\section*{Two coincident hard discs and the bridge function}

\textbf{Student:} Two hard discs cannot overlap, so $g(0)=0$. How can zero separation constrain anything?

\textbf{Lecturer:} Through the cavity function $y$, which stays finite inside the core. Take a uniform fluid of discs of diameter $\sigma$, number density $\rho$ and area fraction $\eta=\pi\rho\sigma^2/4$. Let $\beta=1/k_BT$, let $z$ be the activity, and define $\mu_{\rm ex}$ by $z=\rho\,e^{\beta\mu_{\rm ex}}$. Write $\Xi$ for the grand partition function, $\Xi_1$ for its value when centres are barred from a circle of radius $\sigma$ about point 1, and $\Xi_{12}$ when they are barred from the circles about both points 1 and 2. Then
\begin{equation}
\rho=z\,\frac{\Xi_1}{\Xi},\qquad y(r)=\frac{z^2}{\rho^2}\,\frac{\Xi_{12}}{\Xi}.
\end{equation}
For $r>\sigma$ this $y$ equals $g$; for $r<\sigma$ it defines the continuation. With $G=g(\sigma^+)$, the claims are
\begin{equation}
\ln y(0)=\beta\mu_{\rm ex},\qquad
\left.\frac{d\ln y}{dr}\right|_{0^+}=-2\rho\sigma G=-\frac{8\eta G}{\pi\sigma}.
\end{equation}

\subsection*{First derivation: reversible work}

\textbf{Student:} Start with the value. Two insertions should cost $2\mu_{\rm ex}$, not $\mu_{\rm ex}$.

\textbf{Lecturer:} They do when the points are far apart. The grand potential is $\Omega=-k_BT\ln\Xi$, so opening one circle costs $-k_BT\ln(\Xi_1/\Xi)=\mu_{\rm ex}$. Let $w(r)$ be the work of opening both circles. The definition of $y$ becomes
\begin{equation}
\ln y(r)=2\beta\mu_{\rm ex}-\beta w(r).
\end{equation}
At $r=0$ the circles coincide, so $w(0)=\mu_{\rm ex}$ and $\ln y(0)=\beta\mu_{\rm ex}$.

\textbf{Student:} And the slope? You now need the work for a slightly larger hole.

\textbf{Lecturer:} The extra region is a lune, the part of circle 2 outside circle 1. Two circles of radius $\sigma$ at separation $r$ share the area
\begin{equation}
A(r)=2\sigma^2\arccos\frac{r}{2\sigma}-\frac r2\sqrt{4\sigma^2-r^2},
\qquad A'(0)=-2\sigma,
\end{equation}
so the lune has area $L=\pi\sigma^2-A(r)=2\sigma r+O(r^3)$. Keep circle 1 closed and raise a potential $\lambda$ in the lune from zero to infinity. Since $\delta\Omega/\delta V(\mathbf s)=\rho(\mathbf s)$, the work is an integral of the density there. Local densities never exceed $z$, so the field changes $\ln\Xi_1$, and likewise the partition function with one more disc fixed, by at most $zL$. The density in the lune is therefore $\rho G e^{-\beta\lambda}$ to leading order in $r$, and
\begin{equation}
\beta\,[w(r)-w(0)]=\rho G L\int_0^\infty e^{-u}\,du+o(r)=2\rho\sigma G\,r+o(r),
\end{equation}
with $u=\beta\lambda$. The minus sign in front of $\beta w$ gives the stated slope.

\subsection*{Second derivation: the Kirkwood--Salsburg equation}

\textbf{Student:} That rests on work done on imaginary holes. Can you get it from the correlation functions of the undisturbed fluid?

\textbf{Lecturer:} Yes. Let $f_{ij}=-1$ when discs $i$ and $j$ overlap and $0$ otherwise. In the $N$-disc Boltzmann factor, separate disc 1:
\begin{equation}
e^{-\beta U(1,\dots,N)}=(1+f_{12})\prod_{i=3}^{N}(1+f_{1i})\;e^{-\beta U(2,\dots,N)}.
\end{equation}
Expand the product. By symmetry, the terms with $n$ factors $f$ are $\binom{N-2}{n}$ equal integrals. The pair density carries the weight $z^N/(N-2)!$, and
\begin{equation}
\frac{1}{(N-2)!}\binom{N-2}{n}=\frac{1}{n!\,(N-2-n)!}.
\end{equation}
The right side is $1/n!$ times the weight that defines the $(n+1)$-disc density $\rho^{(n+1)}$ in a system of $N-1$ discs. Summing over $N$ and dividing out $1+f_{12}$ gives
\begin{equation}
\rho^2y(r_{12})=z\Big[\rho+\sum_{n\ge1}\frac1{n!}\int\prod_{i=3}^{n+2}f_{1i}\;
\rho^{(n+1)}(2,3,\dots,n+2)\,d3\cdots d(n+2)\Big].
\end{equation}

\textbf{Student:} An infinite series at liquid density? Why should it converge?

\textbf{Lecturer:} It terminates. Every factor $f_{1i}$ places disc $i$ within $\sigma$ of point 1, and finitely many non-overlapping centres fit there. Now put point 1 on point 2. Each disc $i$ that $f_{1i}$ admits overlaps disc 2, so $\rho^{(n+1)}$ vanishes and every integral is zero:
\begin{equation}
\rho^2y(0)=z\rho\quad\Longrightarrow\quad y(0)=\frac z\rho=e^{\beta\mu_{\rm ex}}.
\end{equation}
For small $r$, disc 3 must lie within $\sigma$ of point 1 but outside the core of disc 2, which is again a lune of area $L$. The $n=1$ term is $-\rho^2GL+o(r)$. Terms with $n\ge2$ need at least two centres in the lune and are $O(r^2)$, because $\rho^{(n+1)}\le z^{n+1}$. Hence
\begin{equation}
y(r)=\frac z\rho\,\big[1-2\rho\sigma G\,r+o(r)\big],
\end{equation}
which contains both claims.

\subsection*{What each route assumes}

\textbf{Student:} Then what did each derivation take for granted?

\textbf{Lecturer:} Both assume grand canonical equilibrium, a uniform isotropic fluid, identical discs with pairwise hard-core interactions, and a density that tends to $\rho G$ at contact. The first also assumes that a fixed disc can be replaced by an external potential, and it uses the grand potential of the fluid in that potential. The second needs no external potential; it assumes the factorisation into $1+f_{ij}$ and uses the many-disc densities of the uniform fluid. Neither assumes a closure or an equation of state.

\subsection*{The constraint on the bridge function}

\textbf{Student:} So far there is no bridge function in it.

\textbf{Lecturer:} Define it by $\ln y=\gamma+B$, where $\gamma=h-c$, $h=g-1$, and the Ornstein--Zernike equation reads $\gamma=\rho\,h*c$, the star being a convolution. The value theorem becomes
\begin{equation}
B(0)=\beta\mu_{\rm ex}-\gamma(0).
\end{equation}

\textbf{Student:} The slope of $B$ then needs $\gamma'(0^+)$, which you don't know.

\textbf{Lecturer:} It follows from the jump at contact. Assume $h$ and $c$ are bounded and integrable and, apart from that jump, continuous with integrable gradients. The convolution $\gamma$ is continuous, so $c$ jumps by $G$ just as $h$ does. With $\theta=1$ inside radius $\sigma$ and $0$ outside, write $h=-G\theta+a$ and $c=-G\theta+b$, where $a$ and $b$ are continuous. Every term of $h*c$ containing $a$ or $b$ is radial with a continuous gradient, so its slope at the origin is zero. What remains is $G^2\,\theta*\theta=G^2A(r)$, and
\begin{equation}
\gamma'(0^+)=-2\rho\sigma G^2,\qquad
B'(0^+)=2\rho\sigma\,G\,(G-1).
\end{equation}
Setting $B=0$ everywhere, the hypernetted-chain closure, therefore meets the slope condition at nonzero density only if $G=1$.

\textbf{Student:} Give me numbers at area fraction 0.5.

\textbf{Lecturer:} That takes an equation of state. Use a model with
\begin{equation}
Z=\frac{\beta P}{\rho}=\frac{1+\kappa\eta^2}{(1-\eta)^2},\qquad \kappa=0.125\ \text{(assumed)}.
\end{equation}
The virial theorem for discs, $Z=1+2\eta G$, gives $G=3.12$. Integrating $(Z-1)/\eta$ for the excess free energy and adding $Z-1$ gives
\begin{equation}
\beta\mu_{\rm ex}=\frac{(1+\kappa)\,\eta}{1-\eta}-(1-\kappa)\ln(1-\eta)+Z-1=4.86.
\end{equation}
In this model $y(0)=129$, $B(0)+\gamma(0)=4.86$ and $\sigma B'(0^+)=8.46$.

\textbf{Student:} Percus--Yevick has a bridge function too. Why wouldn't it pass?

\textbf{Lecturer:} Its closure is $y=1+\gamma$. This makes $c=0$ outside the core and $y=-c$ inside, where $h=-1$. At $r=0$ the Ornstein--Zernike equation reads $-1=c(0)-\rho\int c\,d\mathbf s$, so with the compressibility theorem
\begin{equation}
y_{\rm PY}(0)=1-\rho\int c\,d\mathbf s=\beta\frac{\partial P}{\partial\rho}.
\end{equation}
Given the model's compressibility, this relation yields $y(0)=12.6$, whereas the theorem requires 129, larger by a factor of 10.2.

The plot below shows both values of $y(0)$ against area fraction, on a logarithmic scale, for the model equation of state with $\kappa=0.125$ held fixed. They start together at 1 in the dilute limit and separate as the fluid gets denser, with the theorem's value always the higher.

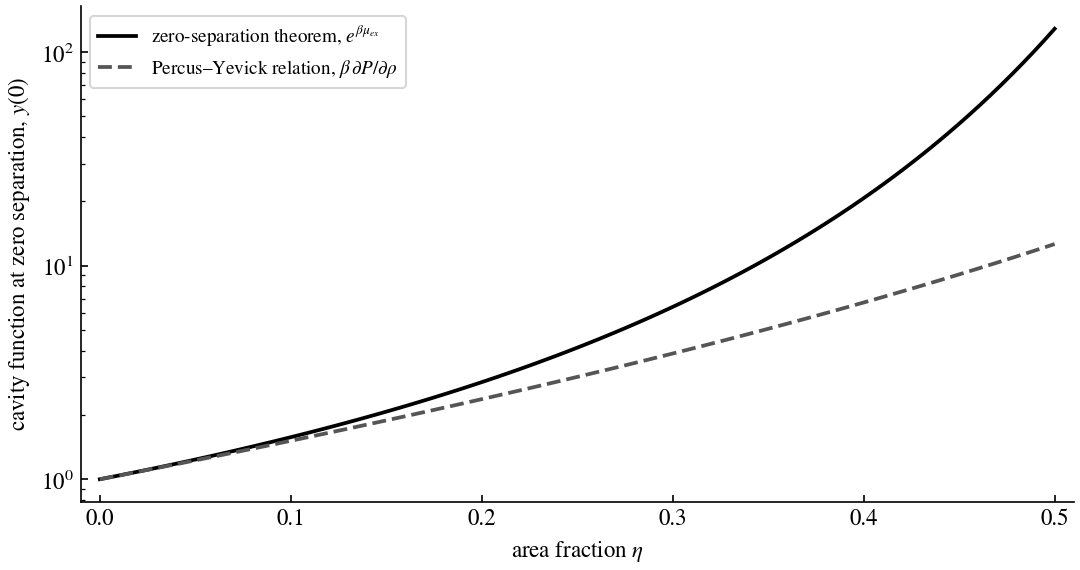

\textbf{Student:} Then blame the assumed equation of state. Another one might reconcile them.

\textbf{Lecturer:} Suppose one did, at every area fraction from zero to 0.5. Let $m=\beta\mu_{\rm ex}$. The Gibbs--Duhem relation gives $\beta\,\partial P/\partial\rho=1+\eta\,dm/d\eta$, and equating this to $e^m$ gives
\begin{equation}
\eta\frac{dm}{d\eta}=e^m-1\quad\Longrightarrow\quad e^{-m}=1-C\eta.
\end{equation}
At low density an insertion succeeds with probability $1-\pi\sigma^2\rho=1-4\eta$ to first order, so $C=4$. Then $\mu_{\rm ex}$ diverges at $\eta=1/4$, before the fluid reaches 0.5. No single equation of state that is finite over this range can satisfy both the Percus--Yevick relation and the zero-separation theorem.